\section*{Fluorine density in a CF$_4$ discharge with recombination and oxygen scavenging}

\subsection*{Problem}

A CF$_4$ discharge fills a well-mixed chamber of volume $V$. Its quartz window releases a trace of O$_2$, which the discharge dissociates. Write $n_F$ for the number density of free fluorine atoms and $n_C$ for that of CF$_3$ radicals. The model consists of four processes.

\begin{enumerate}
\item Dissociation, $\mathrm{CF_4}+e\to\mathrm{CF_3}+\mathrm{F}+e$, occurs $G$ times per unit volume and time. The feed-gas density and the electron population are fixed, so $G$ is constant.
\item Recombination, $\mathrm{CF_3}+\mathrm{F}\to\mathrm{CF_4}$, occurs $k n_F n_C$ times per unit volume and time. The pressure is fixed, and any third-body density is included in $k$.
\item Each F atom is lost to the walls, the wafer and the pump at the total frequency $W$.
\item Oxygen removes each CF$_3$ radical at the frequency $S=k_O n_O$, where $k_O$ is a rate coefficient and the oxygen-atom density $n_O$ is held constant. Each removal releases $q$ free F atoms, with $0\le q\le 3$. The other products take no further part.
\end{enumerate}

The constants $G$, $k$, $W$ and $S$ are positive. Show that the steady fluorine density is
\begin{equation}
n_F=\frac{S}{2k}\left[-1+\sqrt{1+\frac{4k(1+q)G}{SW}}\,\right]
\label{eq:result}
\end{equation}
(a) from the rate equations and (b) independently, from the survival probabilities of single particles. (c) Find the limits of strong and weak scavenging and evaluate the result for a model chamber. (d) State what each route assumes.

\subsection*{Notation}

Both solutions use the abbreviations
\begin{equation}
n_\infty=\frac{(1+q)G}{W},\qquad x=\frac{k n_\infty}{S}=\frac{k(1+q)G}{SW}.
\label{eq:abbr}
\end{equation}
The first is a density. The second is a pure number: the recombination frequency of a radical at the fluorine density $n_\infty$, divided by its scavenging frequency.

\subsection*{(a) First route: rate equations}

\paragraph{Step 1. Write the balances.}
Fluorine is gained by dissociation and by scavenging, and is lost by recombination and at the frequency $W$. The radical is gained by dissociation and is lost by recombination and by scavenging. Hence
\begin{align}
\frac{dn_F}{dt}&=G+qSn_C-kn_Fn_C-Wn_F, \label{eq:F}\\
\frac{dn_C}{dt}&=G-kn_Fn_C-Sn_C. \label{eq:C}
\end{align}

\paragraph{Step 2. Remove the nonlinear term.}
Dissociation creates one particle of each kind and recombination destroys one of each, so both cancel from the difference of the two equations:
\begin{equation}
\frac{d}{dt}(n_F-n_C)=(1+q)Sn_C-Wn_F .
\label{eq:diff}
\end{equation}
In a steady state the left side vanishes, and the two densities are proportional:
\begin{equation}
n_C=\frac{W}{(1+q)S}\,n_F .
\label{eq:ratio}
\end{equation}

\paragraph{Step 3. Solve for the fluorine density.}
The steady form of \eqref{eq:C} is $G=n_C(kn_F+S)$. Insert \eqref{eq:ratio} and multiply by $(1+q)S/W$:
\begin{equation}
kn_F^2+Sn_F-\frac{(1+q)GS}{W}=0 .
\label{eq:quad}
\end{equation}
The discriminant is $S^2(1+4x)>0$, so both roots are real. Their product, $-(1+q)GS/(kW)$, is negative, so one root is positive and the other negative. A density cannot be negative, which leaves
\begin{equation}
n_F=\frac{-S+S\sqrt{1+4x}}{2k}.
\label{eq:rootA}
\end{equation}
With $x$ from \eqref{eq:abbr} this is \eqref{eq:result}. Equation \eqref{eq:ratio} then gives a positive $n_C$, so there is one and only one steady state with non-negative densities.

\paragraph{Step 4. Show that this state is stable.}
The Jacobian of the right sides of \eqref{eq:F} and \eqref{eq:C} with respect to $(n_F,n_C)$ is
\begin{equation}
J=\begin{pmatrix}-(W+kn_C)& qS-kn_F\\ -kn_C& -(S+kn_F)\end{pmatrix}.
\end{equation}
The terms in $k^2n_Fn_C$ cancel from its determinant, and
\begin{align}
\operatorname{tr}J&=-\left[W+S+k(n_F+n_C)\right], \label{eq:trace}\\
\det J&=W(S+kn_F)+(1+q)Skn_C .
\end{align}
At the steady state, \eqref{eq:ratio} and \eqref{eq:rootA} reduce the determinant to $W(S+2kn_F)=WS\sqrt{1+4x}$. The trace is negative and the determinant positive. Both eigenvalues therefore have negative real parts, and the state is asymptotically stable.

\paragraph{Step 5. Show that it is reached.}
On the line $n_F=0$ equation \eqref{eq:F} gives $dn_F/dt>0$, and on the line $n_C=0$ equation \eqref{eq:C} gives $dn_C/dt>0$. A solution that starts with non-negative densities thus stays in that quadrant. Since $dn_C/dt\le G-Sn_C$, the radical density never exceeds $M$, the larger of its initial value and $G/S$. Then $dn_F/dt\le G+qSM-Wn_F$, so $n_F$ is bounded too.

The divergence of the flow is the trace \eqref{eq:trace}, which is negative throughout the simply connected quadrant. Bendixson's criterion then excludes periodic orbits. By the Poincar\'e--Bendixson theorem, the limit set of a bounded solution of a smooth planar system is a periodic orbit unless it contains a steady state. It must therefore contain the state of Step 3. Because that state is asymptotically stable, every solution with non-negative initial densities converges to it.

\subsection*{(b) Second route: survival of single particles}

Suppose that the discharge is in a stationary state, so that each particle moves in a constant background of reaction partners. The unknown is now the probability $p$ that a newly formed radical ends by scavenging.

\paragraph{Step 1. Follow one radical.}
In a time $dt$ a radical is scavenged with probability $S\,dt$ and recombines with probability $kn_F\,dt$, whatever its age. Its probability $P_C(t)$ of surviving to age $t$ obeys $P_C(t+dt)=P_C(t)[1-(S+kn_F)\,dt]$ with $P_C(0)=1$, so
\begin{equation}
P_C(t)=e^{-(S+kn_F)t}.
\end{equation}
To be scavenged between the ages $t$ and $t+dt$, it must survive to $t$ and then react with oxygen. Summing over all ages gives
\begin{equation}
p=\int_0^\infty S\,P_C(t)\,dt=\frac{S}{S+kn_F},
\qquad\text{or}\qquad
\frac{kn_F}{S}=\frac{1-p}{p}.
\label{eq:p}
\end{equation}

\paragraph{Step 2. Count the radicals present.}
The radicals formed between $t$ and $t+dt$ ago numbered $G\,dt$ per unit volume, and the fraction $P_C(t)$ of them remains. Adding all ages,
\begin{equation}
n_C=\int_0^\infty G\,P_C(t)\,dt=\frac{G}{S+kn_F}=\frac{Gp}{S}.
\label{eq:nCage}
\end{equation}

\paragraph{Step 3. Count the atoms present.}
Each dissociation gives one F atom directly and, with probability $p$, another $q$ through its radical. Atoms are therefore born at the rate $G(1+qp)$ per unit volume. An atom is removed at the frequency $W+kn_C$, so it survives to age $t$ with probability $e^{-(W+kn_C)t}$. Adding all ages again,
\begin{equation}
n_F=\int_0^\infty G(1+qp)\,e^{-(W+kn_C)t}\,dt=\frac{G(1+qp)}{W+kn_C}.
\label{eq:nFage}
\end{equation}

\paragraph{Step 4. Require consistency.}
The atoms counted in \eqref{eq:nFage} are the background that the radical meets in \eqref{eq:p}. Put $\gamma=kG/(SW)$, so that $x=(1+q)\gamma$. Equation \eqref{eq:nCage} gives $kn_C=\gamma Wp$. Equating the two expressions for $kn_F/S$ yields
\begin{equation}
\frac{1-p}{p}=\frac{\gamma(1+qp)}{1+\gamma p}.
\end{equation}
Clearing the denominators gives $1-p+\gamma p-\gamma p^2=\gamma p+q\gamma p^2$. The terms $\gamma p$ cancel, and
\begin{equation}
1-p=xp^2,\qquad\text{or}\qquad p=\frac{1}{1+xp}.
\label{eq:fixed}
\end{equation}

\paragraph{Step 5. Enclose the probability between bounds.}
Define a sequence, the convergents of a continued fraction, by
\begin{equation}
p_0=1,\qquad p_{j+1}=\frac{1}{1+xp_j}.
\label{eq:iter}
\end{equation}
A probability satisfies $p\le p_0$. The function $1/(1+xp)$ decreases for $p\ge0$, so applying it reverses an inequality, and by \eqref{eq:fixed} it leaves $p$ unchanged. Thus $p\ge p_1$, then $p\le p_2$, and so on. The even members are upper bounds on $p$ and the odd members are lower bounds.

To find their limit, write $p_j=D_j/D_{j+1}$ with $D_0=D_1=1$. Then \eqref{eq:iter} becomes the linear recurrence
\begin{equation}
D_{j+2}=D_{j+1}+xD_j .
\end{equation}
A power $\lambda^j$ solves it when $\lambda^2=\lambda+x$. The combination that has the required starting values is
\begin{equation}
D_j=\frac{\lambda_+^{\,j+1}-\lambda_-^{\,j+1}}{\lambda_+-\lambda_-},
\qquad
\lambda_\pm=\frac{1\pm\sqrt{1+4x}}{2}.
\end{equation}
Since $|\lambda_-|=\lambda_+-1<\lambda_+$, the ratio $D_j/D_{j+1}$ tends to $1/\lambda_+$ for every $x>0$. The upper and lower bounds share this limit, which forces
\begin{equation}
p=\frac{1}{\lambda_+}=\frac{2}{1+\sqrt{1+4x}}.
\label{eq:psol}
\end{equation}
Dividing $\lambda_+^2=\lambda_++x$ by $\lambda_+^2$ confirms that this value satisfies \eqref{eq:fixed}.

\paragraph{Step 6. Recover the density.}
From \eqref{eq:p},
\begin{equation}
n_F=\frac{S}{k}\,(\lambda_+-1)=\frac{S}{2k}\left[-1+\sqrt{1+4x}\,\right],
\end{equation}
which is \eqref{eq:result}. Since $(1-p)/p=xp$ by \eqref{eq:fixed}, the result can also be written
\begin{equation}
n_F=p\,n_\infty=p\,\frac{(1+q)G}{W}.
\label{eq:yield}
\end{equation}
A dissociation whose radical recombines supplies no net fluorine. One whose radical is scavenged supplies $1+q$ atoms: one spared from recombination and $q$ released.

\subsection*{(c) Limits and a model chamber}

\paragraph{Strong scavenging.}
Equation \eqref{eq:fixed} shows that $0<1-p<x$, and expanding \eqref{eq:psol} gives $p=1-x+2x^2+O(x^3)$. Therefore
\begin{equation}
n_F\to\frac{(1+q)G}{W}\qquad\text{for}\qquad S\gg\frac{k(1+q)G}{W}.
\label{eq:strong}
\end{equation}
The limit is independent of $k$ and $S$. It is approached from below, with a relative shortfall smaller than $x$.

\paragraph{Weak scavenging.}
Equation \eqref{eq:fixed} also gives $p=\sqrt{(1-p)/x}$, so $p\to0$ as $x\to\infty$. Inserting this form in \eqref{eq:yield},
\begin{equation}
n_F=\sqrt{\frac{(1+q)GS}{kW}}\,\sqrt{1-p}\;\simeq\;\sqrt{\frac{(1+q)GS}{kW}}\qquad(x\gg1).
\label{eq:weak}
\end{equation}

\paragraph{Between the limits.}
Differentiating \eqref{eq:fixed} gives $dp/dx=-p^2/(1+2xp)$. With $x\propto1/S$ and $xp=(1-p)/p$, it follows that at fixed $G$, $k$, $W$ and $q$
\begin{equation}
\frac{d\ln n_F}{d\ln S}=\frac{1-p}{2-p}.
\end{equation}
This exponent falls from $1/2$ to $0$ as $S$ grows. It is positive at every finite $S$, so added oxygen raises the fluorine density even if $q=0$.

\paragraph{Oxygen demand on the window.}
Assume the channel $\mathrm{CF_3}+\mathrm{O}\to\mathrm{COF_2}+\mathrm{F}$, which has $q=1$ and uses one O atom per event. By \eqref{eq:nCage}, scavenging then consumes $Sn_CV=pGV$ oxygen atoms per unit time. A window of area $A$ with $\rho$ SiO$_2$ units per unit volume, receding at the speed $v$, frees at most $2\rho vA$ oxygen atoms per unit time. If it is the sole oxygen source, a steady state requires
\begin{equation}
v\ge v_{\min}=\frac{pGV}{2\rho A}.
\label{eq:vmin}
\end{equation}

\paragraph{Numbers.}
Give the model window the hexagonal cell of $\alpha$-quartz, with the compiled values $a=4.9137$~\AA\ and $c=5.4047$~\AA\ (Sutter 2016) and an assumed $Z=3$ formula units per cell. Then $\rho=2Z/(\sqrt3\,a^2c)=2.65 \times 10^{22}\ \mathrm{cm^{-3}}$.

The assumed parameters of the model chamber are $V=5000\ \mathrm{cm^3}$, $A=500\ \mathrm{cm^2}$, $G=1.0 \times 10^{15}\ \mathrm{cm^{-3}\,s^{-1}}$, $k=1.0 \times 10^{-11}\ \mathrm{cm^3\,s^{-1}}$ and $W=100\ \mathrm{s^{-1}}$. They give $n_\infty=2.00 \times 10^{13}\ \mathrm{cm^{-3}}$. For four assumed values of $S$, equations \eqref{eq:result}, \eqref{eq:ratio}, \eqref{eq:psol} and \eqref{eq:vmin} give the following results for the model.

\begin{center}
\begin{tabular}{cccccc}
\hline
$S$ (s$^{-1}$) & $x$ & $p$ & $n_F$ (cm$^{-3}$) & $n_C$ (cm$^{-3}$) & $v_{\min}$ (nm/s)\\
\hline
$2$ & $100$ & $0.0951$ & $1.90 \times 10^{12}$ & $4.76 \times 10^{13}$ & $0.179$\\
$20$ & $10$ & $0.270$ & $5.40 \times 10^{12}$ & $1.35 \times 10^{13}$ & $0.509$\\
$200$ & $1$ & $0.618$ & $1.24 \times 10^{13}$ & $3.09 \times 10^{12}$ & $1.16$\\
$2000$ & $0.100$ & $0.916$ & $1.83 \times 10^{13}$ & $4.58 \times 10^{11}$ & $1.73$\\
\hline
\end{tabular}
\end{center}

In the first row the weak-scavenging form \eqref{eq:weak} exceeds $n_F$ by $5.1$ percent. In the last row $n_F$ lies $8.4$ percent below the limit \eqref{eq:strong}. In the third row the bounds $p_3=0.600$ and $p_4=0.625$ from \eqref{eq:iter} enclose $p$.

The plot below shows the fluorine density \eqref{eq:result} against $S$ on logarithmic axes, together with the limits \eqref{eq:strong} and \eqref{eq:weak}, for $q=1$ and the values of $G$, $k$ and $W$ of the model chamber. The density rises as $\sqrt S$ under weak scavenging and levels off at $n_\infty$ under strong scavenging, staying below both limiting forms throughout. These cross at $x=1$, or $S=200\ \mathrm{s^{-1}}$, where the full result is $0.618\,n_\infty$.

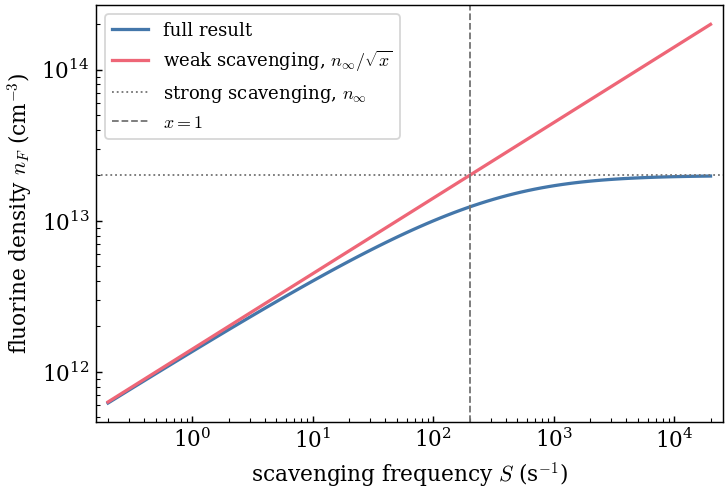

\subsection*{(d) What each route assumes}

\paragraph{The first route.}
It treats the densities as uniform, continuous variables that obey the law of mass action. Each rate depends on the densities at the same instant, so the $q$ atoms are released at the moment of scavenging. The coefficients stay constant during the transient. The root is selected by the requirement that a density be non-negative. Stationarity is not a premise: the route proves that the steady state exists, is unique and is reached from any non-negative initial densities.

\paragraph{The second route.}
It assumes from the start that a stationary state has been established, and so it says nothing about the approach to that state. Each particle has removal frequencies independent of its age and meets the mean density of its partners. In particular, an atom and a radical born together are no more likely to recombine with each other than any other pair. The solution is selected by $0\le p\le1$.

The release of fluorine enters through the mean birth rate in \eqref{eq:nFage}. Hence $q$ may be the mean of a random number of atoms. The release may also be delayed: for a normalised distribution $\phi(\tau)$ of delays, the stationary release rate is $\int_0^\infty qpG\,\phi(\tau)\,d\tau=qpG$, as before.

\paragraph{Shared premise: uncorrelated partners.}
Both routes take the mean recombination rate to be $k$ times the product of the mean densities. If it is instead an unspecified $R\ge0$, the steady balances read $G=R+Sn_C$ and $G+qSn_C=R+Wn_F$. Eliminating $n_C$ gives
\begin{equation}
n_F=\frac{(1+q)(G-R)}{W}\le n_\infty .
\end{equation}
The ceiling $n_\infty$ thus holds for any recombination law, whereas the square root in \eqref{eq:result} rests on $R=kn_Fn_C$.

\paragraph{Shared premise: no further sink for the radical.}
Suppose that CF$_3$ is also lost at a frequency $S_0$ without releasing fluorine. Its total first-order removal frequency is then $S+S_0$, and the fraction $S/(S+S_0)$ of these removals releases $q$ atoms. Both derivations go through with
\begin{equation}
S\to S+S_0,\qquad q\to\frac{qS}{S+S_0}.
\end{equation}
For $S_0>0$ the fluorine density stays positive as $S\to0$. Its vanishing as $\sqrt S$ in \eqref{eq:weak} is therefore a consequence of the premise $S_0=0$.

\paragraph{Shared premise: a maintained oxygen density.}
Both routes treat $S$ as given. If $n_O$ adjusts to the consumption of oxygen, the steady balances are unchanged and \eqref{eq:result} holds with the steady value of $S$, but the proof of convergence in (a) is for constant $S$. For the channel assumed in (c), equation \eqref{eq:vmin} restricts the steady state to $p\le2\rho vA/(GV)$. The strong-scavenging limit $p\to1$ therefore requires the window to supply at least one oxygen atom for each CF$_4$ molecule dissociated.